The next calculation should settle how the niobium lattice enters the barrier frequency of a hopping proton. This frequency is the rate $\Lambda$ at which a small displacement from the barrier top grows, as $e^{\Lambda t}$. There are three ways to get it.

- **Frozen host.** Hold the metal atoms in their saddle positions, move only the proton, and take the curvature. This gives $\omega_{\rm fix}$.
- **Relaxed host.** Let the metal atoms settle at each proton position. This gives $\omega_{\rm rel}$.
- **Coupled motion.** Give the host its own inertia and solve for the joint unstable motion. This gives $\Lambda$, but needs the host's vibrations and their coupling to the proton.

The map below compares the first two with the third, in a model with a single harmonic host mode of quantum $\hbar\nu$. The vertical axis is the strain energy $u=m\eta a^2/2$ stored if the proton moves half a hop, $a$, while the host stands still; $m$ is the proton mass and $\eta$ the coupling strength. The diamond rests on assumed host values, so the plan has to work even if it is misplaced.

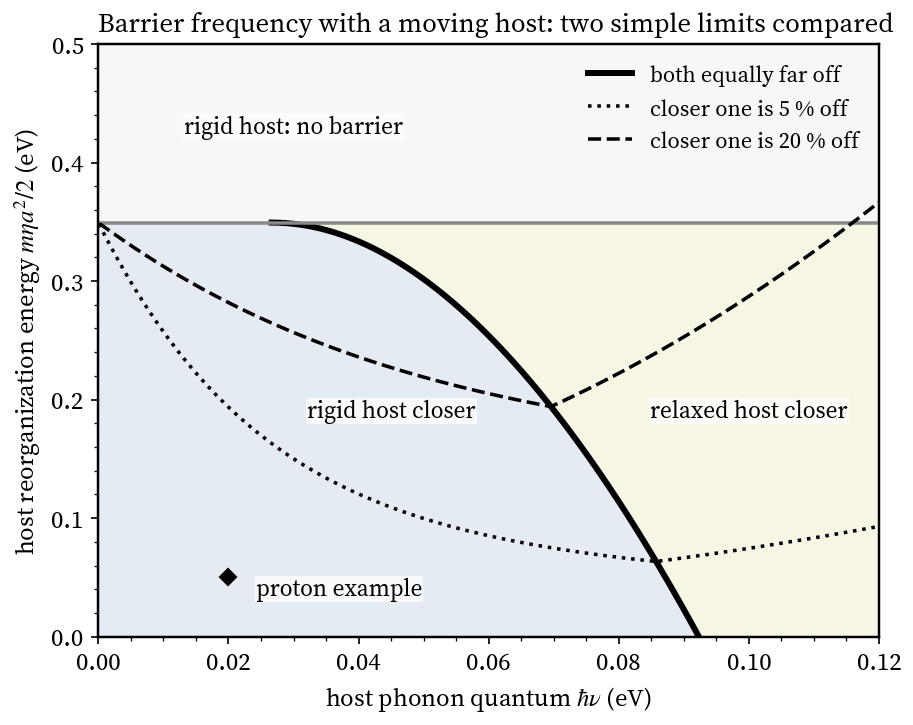

**Start with the frozen host.** From the diamond, go right until you meet the thick curve: the phonon quantum could more than quadruple before the relaxed host became the better choice. Going up, there is also ample room before the dotted line, where the frozen result is 5 % off.

**Then run the relaxed scan, to find the height on the map.** A host that stands still pulls the proton back towards the saddle, which lowers the squared frequency by exactly $\eta$. The two scans therefore measure the coupling:

$$\frac{u}{E_c}=1-\left(\frac{\omega_{\rm fix}}{\omega_{\rm rel}}\right)^2,$$

where $E_c$ is the height of the grey line, at which the frozen barrier vanishes. Read the dotted line directly above the diamond, divide by $E_c$, and the formula gives $\omega_{\rm fix}/\omega_{\rm rel}\approx 2/3$. If the host quantum really is 0.02 eV, any larger ratio means that the frozen result is good to 5 %.

**Fetch the phonon quantum before trusting a low ratio.** Keep that same height and move right to the kink of the dashed line. The two scans would return the same pair of frequencies there, yet each is now 20 % off. Static curvatures cannot tell these two places apart; only the host's speed can. It can come from a phonon calculation or from inelastic neutron scattering, provided that the modes which couple to the proton are picked out.

The kink also offers a shortcut. The frozen host gives too low a frequency and the relaxed host too high a one. On the thick curve the two errors are equal and opposite, so

$$\Lambda=\tfrac12(\omega_{\rm fix}+\omega_{\rm rel})$$

holds exactly in this model. Two poor answers average to the right one, all along that curve.

The curve's leftward lean matters for the choice too. At its foot, where coupling is weak, the host must vibrate at the barrier frequency itself to make the two limits equally good. Higher up, a slower host is enough, because strong coupling slows the crossing and gives the lattice more time to follow.

**Decide by the outcome:**

1. *Ratio above about 0.9.* The system lies below the lowest point of the dotted line. One of the simple scans is within 5 % at every phonon quantum drawn: frozen to the left of the thick curve, relaxed to the right. Stop here.
2. *Lower ratio, below the dashed line.* Place the system on the map. Keep the closer scan if its error is tolerable, or take the average if the point lies near the thick curve.
3. *Above the dashed line, away from the thick curve.* Pay for the coupled calculation. This includes most of the grey region, where the frozen scan finds no barrier although the coupled system still has one.

The map was drawn for a relaxed barrier quantum of 0.092 eV, which includes the zero-point energy of one transverse proton mode and rests on rough inputs. If the relaxed scan returns another value, redraw the boundaries with it before deciding.